The waist of a crescent inner spacer, inferred from its capacitance

1. Forward problem

An inner spacer fills the gap of height T between two stacked sheets and separates the gate from the source or drain. Take x along the channel and y along the height, |y| ≤ T/2. One electrode is the plane x = 0, the other the surface x = L(y), with

L = L_m + d u², u = 2y/T, L_m > 0, d ≥ 0.

The waist is L_m, the edge length L_e = L_m + d, the mean length L_mean = L_m + d/3.

Premises: uniform permittivity ε, equipotential electrodes, no variation along the width, no flux through y = ±T/2. Capacitances are per unit width. For a gentle profile, treat each horizontal slice as a plate capacitor; section 5 bounds the error of this step. The slices add in parallel:

C = ε ∫ L⁻¹ dy = εT ∫₀¹ du/(L_m + d u²) = εT arctan(√(d/L_m))/√(L_m d). (1)

Define s = √(d/L_m) and g = (arctan s)/s. Then C fixes the harmonic mean length

L_h = εT/C = L_m/g. (2)

The Cauchy–Schwarz inequality gives ⟨L⟩⟨1/L⟩ > 1 for averages over the height when d > 0. Hence L_h < L_mean, and C exceeds the value εT/L_mean of a flat spacer of equal mean length.

2. Data

The following readings on an over-etched nitride spacer are made for the exercise. Their errors are independent standard deviations.

C = 372 ± 4 pF/m (1 pF/m = 1 aF/µm)
T = 15.0 ± 0.2 nm
L_e = 3.8 ± 0.1 nm
L_mean = 2.6 ± 0.1 nm

The relative permittivity is assumed to be 7, so the inferred lengths are those of the model. Find L_m and d with their errors, and decide which length reading should be paired with C.

3. Inversion

Equation (2) gives L_h = 2.50 nm. Its standard deviation is

σ_h = L_h √[(σ_C/C)² + (σ_T/T)²] = 0.043 nm.

Use the edge length first. Since L_e = L_m(1 + s²), the waist drops out of the ratio

Q = L_e/L_h = (1 + s²)(arctan s)/s. (3)

The derivative dQ/ds = (s − arctan s + s² arctan s)/s² is positive, because s > arctan s. Q rises from 1 at s → 0 without bound, so each Q > 1 has one solution.

The data give Q = 1.52 and the root s = 0.949. Therefore

L_m = L_e/(1 + s²) = 2.00 nm, d = L_e − L_m = 1.80 nm.

These predict L_mean = 2.60 nm, within the error of the unused reading. C lies 4.0 % above the value for a flat spacer of that length. Reading L_h as the length of a flat spacer would overstate the waist by 25 %.

4. Propagation of errors

Work to first order in the errors. Differentiating g gives

k = −∂(ln g)/∂(ln s²) = (1 − L_h/L_e)/2.

With δ(ln s²) = δd/d − δL_m/L_m, equation (2) yields

δL_h = a δL_m + b δd, a = (1 − k)L_h/L_m, b = kL_h/d.

At the solution, a = 1.04 and b = 0.238. Write the second datum as M = L_m + wd, with w = 1 for the edge and w = 1/3 for the mean. Then δM = δL_m + w δd, and solving the two linear equations gives

δL_m = (w δL_h − b δM)/D, δd = (a δM − δL_h)/D, D = wa − b. (4)

The errors of L_h and M are independent, so

σ(L_m) = √(w²σ_h² + b²σ_M²)/|D|,
σ(d) = √(σ_h² + a²σ_M²)/|D|,
cov(L_m, d) = −(wσ_h² + abσ_M²)/D².

Evaluate both pairings at the solution of section 3.

Edge: D = 0.798, σ(L_m) = 0.061 nm, σ(d) = 0.14 nm.
Mean: D = 0.108, σ(L_m) = 0.26 nm, σ(d) = 1.0 nm.

The two length readings are equally precise, yet the mean gives an error in d that is 7.4 times larger. To see why, expand (2) for small s:

L_h = L_m + d/3 − 4d²/(45L_m) + …

To first order in d, L_h and L_mean are the same quantity. Thus D ≈ 8s²/45 tends to zero for the mean, whereas D tends to 2/3 for the edge. In these data L_mean − L_h = 0.10 ± 0.11 nm: that pair is compatible with a flat spacer within one standard deviation.

The ratio L_mean/L_h barely leaves the flat-spacer value 1 as s grows, while L_e/L_h climbs steeply; in the slice model both depend on s alone. The horizontal lines mark the readings, 1.52 for the edge and 1.04 for the mean, and both meet their curves near s = 0.95. The mean curve crosses its line at a shallow angle, so the same error in the length moves that crossing much farther in s.

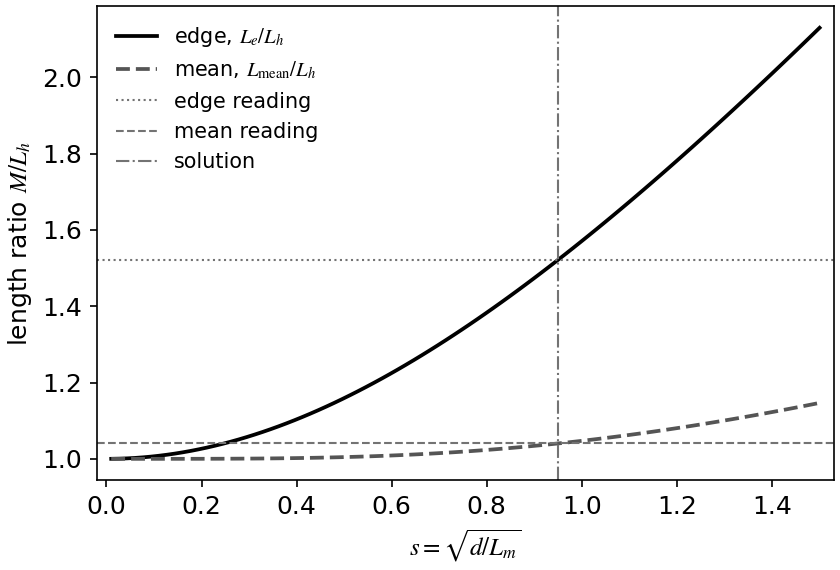

Keep the edge pairing. Its errors in L_m and d have correlation coefficient −0.78. An error in the assumed permittivity enters through δL_h/L_h = δε/ε; by (4), each 1 % added to ε raises the inferred waist by 0.031 nm.

5. Error of the slice model

Let C₂ be the capacitance from the two-dimensional Laplace equation under the same premises, at voltage V.

The trial displacement field εV/L(y), directed along x, is free of divergence and sends no flux through y = ±T/2. Thomson's minimum-energy principle then gives C₂ ≥ C.

The trial potential φ = Vx/L(y) takes the right values on both electrodes. With L′ = dL/dy, Dirichlet's principle gives

C₂ ≤ (ε/V²) ∬ |∇φ|² dx dy = ε ∫ (1 + L′²/3) L⁻¹ dy = C + ΔC,

ΔC = 16εd(1 − g)/(3T).

"Gentle" therefore means ΔC ≪ C. At the solution, ΔC/C = 2.1 %.

At fixed L_e, raising L_m lengthens the slices and lowers |L′|, so both bounds on C₂ fall. Setting each bound equal to the capacitance reading brackets the waist:

2.00 nm ≤ L_m ≤ 2.06 nm.

The slice model thus gives L_m = 2.00 ± 0.06 nm and d = 1.80 ± 0.14 nm. For the stated readings, the two-dimensional field raises L_m, and lowers d by the same amount, by at most 0.063 nm.